# The high-temperature density operator and its error

## Premises and conventions

A sample holds $n$ identical spins per unit volume, each with quantum number $I\ge 1/2$. The spins do not interact with one another and are in equilibrium with a bath at temperature $T>0$. Spin operators are dimensionless: $I_z$ has the $N=2I+1$ eigenvalues $m=-I,\dots,I$. The magnetic moment is $\hbar\gamma\mathbf I$, where the gyromagnetic ratio $\gamma\neq0$ carries a sign. The static field at each spin points along $z$ and has magnitude $B_0>0$. The Hamiltonian of one spin and the signed ratio of Zeeman to thermal energy are

$$H=-\hbar\gamma B_0I_z,\qquad x=\frac{\hbar\gamma B_0}{kT},$$

with $k$ the Boltzmann constant.

Equilibrium is described by the canonical density operator $\rho=e^{-H/kT}/Z$, with $Z=\operatorname{Tr}e^{-H/kT}$. An observable $O$ has the mean $\langle O\rangle=\operatorname{Tr}(\rho O)$, and the magnetisation along $z$ is $M=n\hbar\gamma\langle I_z\rangle$. The unit operator is $\mathbf 1$. A subscript 1 marks a quantity calculated to first order in $x$.

## Problem 1. The state at any temperature

Find $Z$ and $\langle I_z\rangle$ in closed form, and determine the sign of $M$.

**Solution.** Since $-H/kT=xI_z$, the operator $\rho=e^{xI_z}/Z$ is diagonal in the basis $|m\rangle$, with populations $p_m=e^{xm}/Z$. The partition function is a geometric sum of $N$ terms:

$$Z=e^{-xI}\,\frac{e^{Nx}-1}{e^x-1}=\frac{\sinh(Nx/2)}{\sinh(x/2)}.$$

Differentiating the sum with respect to $x$ brings down a factor $m$ in each term, so

$$\langle I_z\rangle=\frac{d\ln Z}{dx}=\frac N2\coth\frac{Nx}{2}-\frac12\coth\frac x2. \tag{1}$$

> **Predict.** If $\gamma$ changes sign, does the magnetisation reverse?

Pairing the terms $m$ and $-m$ gives

$$\langle I_z\rangle=\frac2Z\sum_{m>0}m\sinh(mx).$$

Because $Z$ is positive and even in $x$, the mean spin is odd in $x$ and has the sign of $\gamma$. The product $\gamma\langle I_z\rangle$ is therefore positive: the spin reverses with $\gamma$, while the magnetisation stays parallel to the field. Every level has a nonzero population, so $|\langle I_z\rangle|<I$ and

$$0<M<M_{\rm sat}=n\hbar|\gamma|I.$$

## Problem 2. Expanding the operator

Expand $\rho$ through second order in $x$. When is the first-order part a valid density operator?

**Solution.** The eigenvalues of $I_z$ are symmetric about zero, so every odd power of $I_z$ is traceless. The three spin components have the same spectrum, and their squares add to $I(I+1)\mathbf 1$. Hence

$$\operatorname{Tr}I_z=\operatorname{Tr}I_z^3=0,\qquad \operatorname{Tr}I_z^2=\frac{N\,I(I+1)}{3}. \tag{2}$$

> **Predict.** The numerator is $e^{xI_z}=\mathbf 1+xI_z+\tfrac12x^2I_z^2+\dots$ At which order does the denominator $Z$ first change?

The linear term has no trace, so the change comes at second order:

$$Z=N\left[1+\frac{I(I+1)}{6}x^2+O(x^4)\right].$$

Dividing the numerator by this series gives

$$\rho=\frac1N\left[\mathbf 1+xI_z+\frac{x^2}{2}Q+O(x^3)\right],\qquad Q=I_z^2-\frac{I(I+1)}{3}\mathbf 1. \tag{3}$$

The first two terms form the high-temperature density operator, or linear form,

$$\boxed{\rho_1=\frac{\mathbf 1+xI_z}{2I+1}.} \tag{4}$$

The exponents that were expanded are the numbers $xm$, of largest magnitude $|x|I$. The premise of the expansion is thus $|x|I\ll1$, which for a fixed $I$ is met as $|x|\to0$.

The operator $\rho_1$ is Hermitian and has unit trace for every $x$. Its smallest eigenvalue is $(1-|x|I)/N$. It is therefore a valid density operator for $|x|I\le1$, and it assigns a negative population to the highest energy level for $|x|I>1$.

## Problem 3. Curie's law

Calculate the magnetisation from $\rho_1$, and find the order in $x$ of its relative error.

**Solution.** By Eq. (2), the unit operator contributes nothing to the mean spin, and the linear term gives

$$\operatorname{Tr}(\rho_1I_z)=\frac xN\operatorname{Tr}I_z^2=\frac{I(I+1)}{3}\,x.$$

Multiplying by $n\hbar\gamma$ and inserting $x$ yields Curie's law,

$$\boxed{M_1=\frac{n\gamma^2\hbar^2I(I+1)B_0}{3kT}.} \tag{5}$$

We measure the error against the full canonical value and define

$$\varepsilon=\frac{M_1-M}{M},\qquad\text{so that}\qquad M_1=(1+\varepsilon)M.$$

> **Predict.** Equation (4) drops a term of order $x^2$ and keeps one of order $x$. Is $\varepsilon$ then of order $x$?

The dropped term contributes in proportion to $\operatorname{Tr}(QI_z)$. This is a combination of $\operatorname{Tr}I_z^3$ and $\operatorname{Tr}I_z$, and both vanish. The first correction to $\langle I_z\rangle$ is of order $x^3$, as the odd symmetry of Problem 1 requires, so $\varepsilon$ is of order $x^2$.

## Problem 4. Spin one-half

For $I=1/2$, define the polarisation as $P=p_{1/2}-p_{-1/2}=2\langle I_z\rangle$. Find $\rho$, $P$ and $\varepsilon$ without expanding, then obtain the leading term of $\varepsilon$.

**Solution.** For this spin $(2I_z)^2=\mathbf 1$.

> **Predict.** Which operators can remain when the exponential series is summed to all orders?

Even powers of $2I_z$ equal $\mathbf 1$ and odd powers equal $2I_z$. The series splits into

$$e^{xI_z}=\cosh\frac x2\,\mathbf 1+2\sinh\frac x2\,I_z,$$

whose trace is $2\cosh(x/2)$. Therefore

$$\boxed{\rho=\tfrac12\mathbf 1+PI_z,\qquad P=\tanh\frac x2.} \tag{6}$$

Equation (4) has the same operator structure, with $P$ replaced by $P_1=x/2$. Both polarisations carry the sign of $\gamma$. Since $M=n\hbar\gamma P/2$, the relative error is $P_1/P-1$, which defines an even function $f$:

$$\varepsilon=f(x)=\frac x2\coth\frac x2-1.$$

Inserting $u=x/2$ in the series $u\coth u=1+u^2/3-u^4/45+O(u^6)$ gives

$$\boxed{f(x)=\frac{x^2}{12}-\frac{x^4}{720}+O(x^6).} \tag{7}$$

The relative error of the linear form for spin one-half is $x^2/12$ to leading order.

## Problem 5. From an estimate to a bound

Equation (7) describes the limit $x\to0$. Find upper and lower bounds on $f(x)$ for every real $x\ne0$. Then give a condition that guarantees $\varepsilon\le\delta$ for a chosen tolerance $\delta>0$.

**Solution.** The partial-fraction expansion of the hyperbolic cotangent, valid for real $u\neq0$, is

$$u\coth u=1+\sum_{j=1}^\infty\frac{2u^2}{u^2+\pi^2j^2}.$$

With $u=x/2$ it becomes

$$f(x)=\sum_{j=1}^\infty\frac{2x^2}{b_j+x^2},\qquad b_j=4\pi^2j^2.$$

Each term is positive and grows with $|x|$. The linear form thus overestimates the magnetisation, and its error rises steadily as the temperature falls.

> **Predict.** At large $|x|$, does the true error lie above or below $x^2/12$?

Removing $x^2$ from a denominator enlarges the term, so the true error lies below. For the opposite bound, note that $(b_j-x^2)(b_j+x^2)<b_j^2$. Together these give

$$\frac1{b_j}-\frac{x^2}{b_j^2}<\frac1{b_j+x^2}<\frac1{b_j}.$$

Euler's sums $\sum j^{-2}=\pi^2/6$ and $\sum j^{-4}=\pi^4/90$ imply $\sum2/b_j=1/12$ and $\sum2/b_j^2=1/720$. Multiplying the inequalities by $2x^2$ and summing over $j$ gives

$$\frac{x^2}{12}-\frac{x^4}{720}<f(x)<\frac{x^2}{12}\qquad(x\neq0). \tag{8}$$

A sufficient condition for $\varepsilon\le\delta$ at $I=1/2$ is therefore $|x|\le\sqrt{12\delta}$, or

$$T\ge\frac{\hbar|\gamma|B_0}{k\sqrt{12\delta}}. \tag{9}$$

## Problem 6. The error for any spin

Find the leading term of $\varepsilon$ for general $I$.

**Solution.** Multiplying Eq. (1) by $x$ expresses the mean spin through the function already studied:

$$x\langle I_z\rangle=f(Nx)-f(x).$$

> **Predict.** At a fixed small $x$, does a larger spin have a larger or a smaller relative error?

Apply Eq. (7) to both terms:

$$\langle I_z\rangle=\frac{N^2-1}{12}\,x-\frac{N^4-1}{720}\,x^3+O(x^5).$$

Since $N^2-1=4I(I+1)$, the first term reproduces Curie's law. Using $N^4-1=(N^2-1)(N^2+1)$ to factor it out gives

$$M=M_1\left[1-\frac{N^2+1}{60}x^2+O(x^4)\right],$$

and hence

$$\varepsilon=\frac{2I^2+2I+1}{30}\,x^2+O(x^4). \tag{10}$$

The coefficient equals $1/12$ at $I=1/2$ and increases with $I$. Written in terms of $xI$, the leading error is $(xI)^2(2+2/I+1/I^2)/30$. This falls from $(xI)^2/3$ at $I=1/2$ towards $(xI)^2/15$ at large $I$. The parameter $|x|I$ of Problem 2 thus controls the leading error for every spin.

## Problem 7. The error after a pulse

A spin one-half starts in equilibrium and then evolves under a unitary operator $U$ that acts on this spin alone. Find the error that $\rho_1$ causes in the mean of a traceless observable $O$. Does the conclusion carry over to $I=1$?

**Solution.** The evolved state is $U\rho U^\dagger$.

> **Predict.** Can a long sequence of pulses make the relative error grow?

The unit operator in Eq. (6) is unchanged by $U$ and contributes nothing to a traceless observable. What remains is

$$\operatorname{Tr}(U\rho U^\dagger O)=P\operatorname{Tr}(UI_zU^\dagger O).$$

The same equation holds for $\rho_1$ with $P_1$ in place of $P$. Consequently

$$\operatorname{Tr}(U\rho_1U^\dagger O)=(1+\varepsilon)\operatorname{Tr}(U\rho U^\dagger O). \tag{11}$$

Every such signal is scaled by the same factor, whatever the sequence, and replacing $x/2$ by $\tanh(x/2)$ removes the error. For example, the rotation $U=e^{-i\theta I_y}$ turns $I_z$ into $I_z\cos\theta+I_x\sin\theta$. It produces $\langle I_x\rangle=(P/2)\sin\theta$, for which the linear form gives $(x/4)\sin\theta$.

For $I=1$, take $U=\mathbf 1$ and the traceless observable $Q=I_z^2-\tfrac23\mathbf 1$. The linear form gives $\operatorname{Tr}(\rho_1Q)=0$, whereas the three canonical populations give

$$\langle Q\rangle=\frac{2\cosh x}{1+2\cosh x}-\frac23=\frac{x^2}{9}+O(x^4).$$

No rescaling of the linear term can supply this value, so the conclusion does not carry over.

## Problem 8. Expanding in part of the Hamiltonian

Replace the single spins by independent pairs, each made of an electron spin $\mathbf S$ and a nuclear spin $\mathbf I$, both one-half. With an isotropic hyperfine coupling of energy $A$,

$$H=-\hbar\gamma_eB_0S_z-\hbar\gamma_nB_0I_z+A\,\mathbf S\cdot\mathbf I.$$

Define $x_e$ and $x_n$ from $\gamma_e$ and $\gamma_n$ as before, and put $a=A/kT$. Find $P_e=2\langle S_z\rangle$ and $P_n=2\langle I_z\rangle$ to first order in $x_n$ and $a$, for $|x_n|,|a|\ll1$ and arbitrary $x_e$.

**Solution.** Write $-H/kT=X+V$, with $X=x_eS_z$ and $V=x_nI_z-a\,\mathbf S\cdot\mathbf I$. Duhamel's formula gives

$$e^{X+V}=e^X+\int_0^1e^{sX}\,V\,e^{(1-s)X}\,ds+O(V^2).$$

If $O$ commutes with $X$, as $\mathbf 1$, $S_z$ and $I_z$ do, cyclic invariance of the trace removes the dependence on $s$:

$$\operatorname{Tr}(Oe^{X+V})=\operatorname{Tr}(e^XO)+\operatorname{Tr}(e^XOV)+O(V^2).$$

Dividing by the same expression for $O=\mathbf 1$ gives, to first order,

$$\langle O\rangle=\langle O\rangle_0+\langle OV\rangle_0-\langle O\rangle_0\langle V\rangle_0.$$

The subscript 0 denotes the state $e^X/\operatorname{Tr}e^X$. In it the electron is described by Eq. (6), and the nucleus is unpolarised and uncorrelated with the electron.

> **Predict.** Which of the two polarisations does the coupling change at first order?

Every term of $V$ contains one traceless nuclear operator, so $\langle V\rangle_0=\langle S_zV\rangle_0=0$. The electron polarisation is unchanged at this order. For the nucleus, $\langle I_z^2\rangle_0=1/4$ and $\langle I_zI_x\rangle_0=\langle I_zI_y\rangle_0=0$, which leaves $\langle I_zV\rangle_0=(x_n-a\langle S_z\rangle_0)/4$. Thus

$$P_e=\tanh\frac{x_e}{2},\qquad P_n=\frac{x_n}{2}-\frac a4\tanh\frac{x_e}{2}. \tag{12}$$

Linearising the whole exponential would give the operator $(\mathbf 1+X+V)/4$ and hence $P_n=x_n/2$. That omits the second term of $P_n$, through which the polarised electron acts on the nucleus.

## Problem 9. Phosphorus donor electrons in silicon

Consider phosphorus donors in silicon at $B_0$ = 3.4 T and $T$ = 1.5 K. Model them as independent centres that each keep one electron of spin one-half. Take an assumed $g$ factor of 2, with $\gamma_e=-g\mu_B/\hbar$ and $\mu_B$ the Bohr magneton, and an assumed density $n$ = 10¹⁶ cm⁻³. All results below belong to this model.

(a) Leaving out the nucleus, compare the linear form with the canonical state.

(b) At this field, find the temperatures for which the relative error is at most $\delta$ = 0.01.

(c) Add a nucleus with an assumed spin of one-half, an assumed $\gamma_n/2\pi$ = 17 MHz/T and an assumed coupling $A/h$ = 120 MHz. Find both polarisations.

**Solution to (a).** The electron's Zeeman splitting corresponds to a frequency $g\mu_BB_0/h$ = 95.2 GHz and to a temperature $\Theta=g\mu_BB_0/k$ = 4.57 K. Hence $x_e=-\Theta/T$ = −3.05.

> **Predict.** Apply the test of Problem 2. Is $\rho_1$ a valid density operator here?

It is not, because $|x_e|/2>1$. The linear form gives $P_1$ = −1.52 and assigns the upper level, $m=+1/2$, the negative population $(1+P_1)/2$ = −0.261.

Equation (6) gives $P_e$ = −0.909. The lower level, $m=-1/2$, holds a fraction 0.955 of the electrons and the upper level a fraction 0.0454.

The magnetisation is $M=n\hbar\gamma_eP_e/2$ = 0.0843 A/m. Curie's law, Eq. (5), gives $M_1$ = 0.141 A/m, which exceeds the saturation value $M_{\rm sat}$ = 0.0927 A/m. The relative error is $\varepsilon=f(x_e)$ = 0.675, between the bounds 0.653 and 0.773 of Eq. (8). By Eq. (11), a pulse signal calculated from $\rho_1$ is too large by a factor of 1.67.

**Solution to (b).** The linear form has no negative population for $T\ge\Theta/2$ = 2.28 K.

> **Predict.** Does warming to that temperature also meet the tolerance?

At that temperature $|x_e|=2$ and the error is still $f(2)=\coth1-1$ = 0.313, above the tolerance. Equation (9) guarantees the tolerance for $T\ge$ 13.19 K. Solving $f(\Theta/T)=\delta$ numerically places the threshold itself at 13.17 K. The table shows the error approaching its upper bound as the temperature rises at fixed field.

The plot below follows the error $f(x_e)$ and the two bounds of Eq. (8) over a wider range of temperature, at $B_0$ = 3.4 T and $g$ = 2. The three curves separate at low temperature and merge at high temperature, where the error falls as $1/T^2$. Between the two vertical lines, at 2.28 K and 13.17 K, $\rho_1$ is a valid density operator but its error still exceeds the tolerance $\delta$ = 0.01.

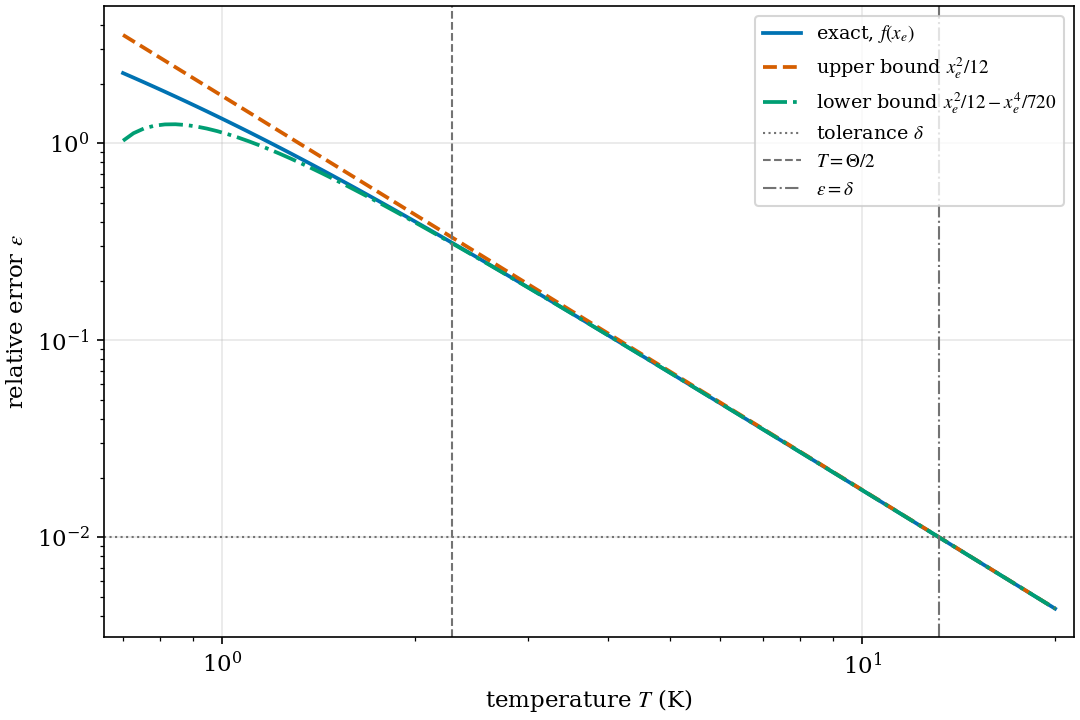

| $T$ (K) | $x_e$ | $\tanh(x_e/2)$ | $x_e/2$ | $\varepsilon$ | $x_e^2/12$ |
|---|---|---|---|---|---|
| 1.5 | −3.05 | −0.909 | −1.52 | 0.6747 | 0.7727 |
| 3 | −1.52 | −0.642 | −0.761 | 0.1861 | 0.1932 |
| 6 | −0.761 | −0.363 | −0.381 | 0.04783 | 0.04830 |
| 15 | −0.305 | −0.151 | −0.152 | 0.007715 | 0.007727 |

**Solution to (c).** At 1.5 K the nuclear parameters are $x_n$ = 0.00185 and $a$ = 0.00384. Both are much smaller than one, so Eq. (12) applies. For an uncoupled nucleus, Eq. (8) would bound the relative error of the linear form by $x_n^2/12$ = 2.85 × 10⁻⁷.

> **Predict.** With so small a bound, is $x_n/2$ the polarisation of the coupled nucleus?

The bound does not cover the coupling. The Zeeman term is $x_n/2$ = 9.25 × 10⁻⁴, and the hyperfine term $-aP_e/4$ = 8.73 × 10⁻⁴ is of comparable size. They add because $A>0$ and the electron spin points against the field, giving $P_n$ = 0.001797. The electron polarisation keeps its value from part (a), $P_e$ = −0.9091.

Evaluating the $4\times4$ matrix $e^{X+V}$ numerically, without expansion, gives $P_n$ = 0.001798 and $P_e$ = −0.9091, in agreement with Eq. (12). For the model donor at 3.4 T and 1.5 K, the nuclear Zeeman and hyperfine terms can thus be treated to first order in calculating the two polarisations, while the electron Zeeman term requires the full $\tanh(x_e/2)$.